# Delayed moisture peak at a buried interface after return to dry storage

A moulding layer lies on an impermeable pad. Its outer surface is exposed to humid air for a short time and then kept dry. The task is to find when the moisture concentration at the pad is greatest, and how great it becomes.

## Premises and conventions

- Moisture moves along the layer's thickness only and obeys Fick's law with a constant diffusivity $D$.
- The coordinate $x$ runs from the pad, $x=0$, to the outer surface, $x=L$.
- The pad passes no moisture, so $\partial c/\partial x=0$ at $x=0$.
- The layer is dry at $t=0$, when the exposure begins.
- The surface concentration is $C_s$ for $0<t<t_1$ and zero afterwards.

Here $c$ is the mass of moisture per volume of layer. The clock starts with the exposure, not with the return to storage.

**Predict 1.** At the moment of return the surface drops to zero. Does the concentration at the pad begin to fall at once? Write down your guess; step 3 settles it.

## Step 1: Scale the problem

Set $y=x/L$, $\tau=Dt/L^2$, $\tau_1=Dt_1/L^2$ and $u=c/C_s$. The diffusion equation $\partial c/\partial t=D\,\partial^2c/\partial x^2$ becomes

$$\frac{\partial u}{\partial \tau}=\frac{\partial^2u}{\partial y^2},\qquad \frac{\partial u}{\partial y}\Big|_{y=0}=0,\qquad u(y,0)=0,$$

and $u(1,\tau)$ is a box of height 1 and duration $\tau_1$. The one remaining parameter is $\tau_1$.

**Predict 2.** A Laplace transform in $\tau$ turns this into an ordinary differential equation in $y$. Which of $\cosh(\sqrt p\,y)$ and $\sinh(\sqrt p\,y)$ survives the condition at the pad?

## Step 2: Find the response at the pad

Let $U(y,p)=\int_0^\infty u\,e^{-p\tau}d\tau$. Since $u(y,0)=0$, the equation becomes $U''=pU$. The slope of $\sinh(\sqrt p\,y)$ at $y=0$ is not zero, so the hyperbolic cosine survives. The box at the surface has the transform $(1-e^{-p\tau_1})/p$. Matching it at $y=1$ gives, at the pad,

$$U(0,p)=\frac{1-e^{-p\tau_1}}{p}\,K(p),\qquad K(p)=\frac{1}{\cosh\sqrt p}.$$

A product of transforms is the transform of a convolution. If $k(\tau)$ has the transform $K(p)$, and $k=0$ for $\tau<0$, then

$$u(0,\tau)=\int_{\tau-\tau_1}^{\tau}k(v)\,dv .$$

To find $k$, expand $K$ as a geometric series in $e^{-2\sqrt p}$:

$$K(p)=\frac{2e^{-\sqrt p}}{1+e^{-2\sqrt p}}=2\sum_{n=0}^\infty(-1)^n e^{-(2n+1)\sqrt p}.$$

For $a>0$, the function $e^{-a\sqrt p}$ is the transform of $\dfrac{a}{2\sqrt\pi\,\tau^{3/2}}e^{-a^2/(4\tau)}$. Term by term, with $a=2n+1$,

$$k(\tau)=\frac{1}{\sqrt\pi\,\tau^{3/2}}\sum_{n=0}^\infty(-1)^n(2n+1)\,e^{-(2n+1)^2/(4\tau)}.$$

## Step 3: Show that there is one peak, and that it is delayed

The product formula for the hyperbolic cosine gives

$$K(p)=\prod_{n=0}^{\infty}\frac{1}{1+p/\lambda_n},\qquad \lambda_n=\frac{(2n+1)^2\pi^2}{4}.$$

Each factor is the transform of the exponential density $\lambda_ne^{-\lambda_n\tau}$, whose logarithm is concave on $\tau>0$. Convolutions of log-concave densities are log-concave by Prékopa's theorem, and this property passes to the limit. So $k$ is log-concave. It is also analytic for $\tau>0$ and not constant, so it rises strictly to a single maximum at some $\tau_m$ and then falls strictly.

**Predict 3.** Differentiate the integral for $u(0,\tau)$. What condition on $k$ marks the peak?

The derivative is

$$\frac{du(0,\tau)}{d\tau}=k(\tau)-k(\tau-\tau_1).$$

At the moment of return, $\tau=\tau_1$, this equals $k(\tau_1)-0>0$. The pad concentration is therefore still rising, which answers Predict 1.

The peak requires $k(\tau)=k(\tau-\tau_1)$. For $0<\tau\le\tau_m$ the difference is positive, and for $\tau\ge\tau_m+\tau_1$ it is negative. Between these times $k(\tau)$ falls while $k(\tau-\tau_1)$ does not, so the difference crosses zero once. There is one peak, at a time $\tau_*$ with

$$\tau_m<\tau_*<\tau_m+\tau_1 .$$

## Step 4: Locate the maximum of $k$

Keep the first term of the series:

$$g(\tau)=\frac{e^{-1/(4\tau)}}{\sqrt\pi\,\tau^{3/2}},\qquad \frac{g'}{g}=\frac{1}{4\tau^2}-\frac{3}{2\tau}.$$

**Predict 4.** Where does this vanish?

Multiplying by $4\tau^2$ gives $1-6\tau=0$, so $\tau=1/6$. The slope changes there from positive to negative, so this is a maximum. Its height is

$$A=g\!\left(\tfrac16\right)=\frac{6\sqrt6\,e^{-3/2}}{\sqrt\pi},$$

that is, $A$ = 1.850.

Now check the dropped terms. At $\tau=1/6$ the series alternates with terms of decreasing size, so the relative error of $g$ is at most the ratio of the second term to the first. This ratio is $3e^{-2/\tau}=3e^{-12}$, or 1.8 × 10⁻⁵. Solving $k'(\tau)=0$ numerically with the further terms included gives $\tau_m$ = 0.16664, against 0.16667 for the fraction $1/6$.

## Step 5: Use the short exposure

Assume $\tau_1\ll1$, which means $Dt_1\ll L^2$. Let $m=\tau-\tau_1/2$ be the midpoint of the integration interval. A Taylor expansion about $m$ cancels the odd terms:

$$u(0,\tau)=\tau_1k(m)+\frac{\tau_1^3}{24}k''(m)+O(\tau_1^5).$$

**Predict 5.** Where must the midpoint sit at the peak?

The peak condition $k(m+\tau_1/2)=k(m-\tau_1/2)$ expands to

$$\tau_1k'(m)+\frac{\tau_1^3}{24}k'''(m)+O(\tau_1^5)=0 .$$

Hence $k'(m)=O(\tau_1^2)$. Since $k''(\tau_m)\neq0$, the midpoint obeys $m=\tau_m+O(\tau_1^2)$, and

$$\tau_*=\tau_m+\frac{\tau_1}{2}+O(\tau_1^2).$$

For the height, a shift of order $\tau_1^2$ away from a maximum changes $k$ by order $\tau_1^4$. The leading correction therefore comes from the curvature. Evaluated with $g$ at $\tau=1/6$, where $g'=0$,

$$\frac{g''}{g}=\frac{3}{2\tau^2}-\frac{1}{2\tau^3}=6^2\left(\frac32-3\right)=-\frac32\cdot6^2 .$$

Dividing by 24 gives the factor $-9/4$, so

$$u_{\max}\approx A\,\tau_1\left(1-\frac94\tau_1^2\right).$$

## Result

Restore the units and use $\tau_m\approx1/6$:

$$t_*\approx\frac{L^2}{6D}+\frac{t_1}{2},\qquad c_{\max}\approx A\,\frac{C_sDt_1}{L^2},\qquad Dt_1\ll L^2,$$

with $A$ = 1.85. The term $t_1/2$ is the fraction $3\tau_1$ of $L^2/(6D)$. To leading order in $\tau_1$ the peak time is thus $L^2/(6D)$, independent of the exposure time, while the height is proportional to it.

All three curves peak slightly to the right of the vertical line at $\tau=1/6$. They show the pad concentration $u(0,\tau)$ of an initially dry layer, computed without the short-exposure approximation, each for a fixed scaled exposure $\tau_1$. Each doubling of $\tau_1$ nearly doubles the height of the peak but moves it only a little later.

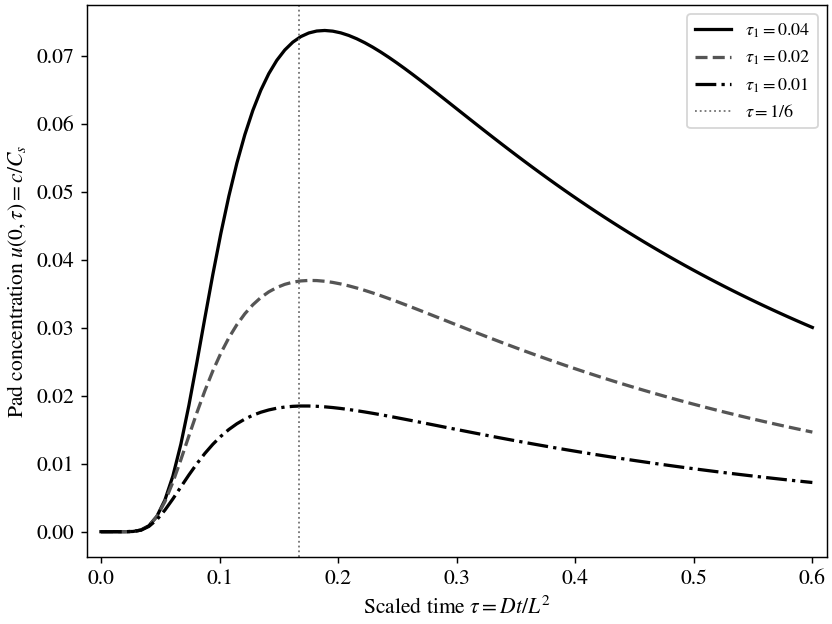

**Predict 6.** Double $L$ and keep everything else. What happens to the time and the height? To leading order, the time grows fourfold and the height falls to a quarter.

## Numerical illustration

A model power package is 2 mm thick. It leaves a cabinet at 5 % relative humidity, spends 8 h in a room at 60 %, and returns to the cabinet. The cabinet is first approximated as dry.

The assumed parameters are a moulding thickness over the pad of $L$ = 1.2 mm, a diffusivity of $D$ = 1.0 × 10⁻¹² m²/s, and linear sorption reaching 4 kg/m³ at full humidity. The numbers below belong to this model.

1. The surface level in the room is $C_s$ = 2.40 kg/m³.
2. The scaled exposure is $\tau_1=Dt_1/L^2$ = 0.0200, so the short-exposure condition is met.
3. The leading peak time $L^2/(6D)$ is 2.78 days. Adding $t_1/2$ gives 2.94 days after the exposure began, or 2.61 days after the return.
4. The peak concentration at the pad is 0.0888 kg/m³, which is the fraction 0.0370 of $C_s$.

**Predict 7.** What changes if the cabinet's humidity is kept in the calculation?

Suppose the package was in equilibrium with the cabinet before the exposure. Its initial concentration is then uniform at the cabinet level, 0.200 kg/m³. Subtracting this constant leaves the diffusion equation and the pad condition unchanged, and the excess obeys the dry problem with $C_s$ reduced by the cabinet level. The peak time stays the same. The rise at the pad becomes 0.0814 kg/m³, and the total there peaks at 0.281 kg/m³.

In this model the cabinet level exceeds the peak computed for a dry cabinet. The dry approximation therefore serves to estimate the delayed rise, while the total concentration at the pad requires the cabinet level to be added.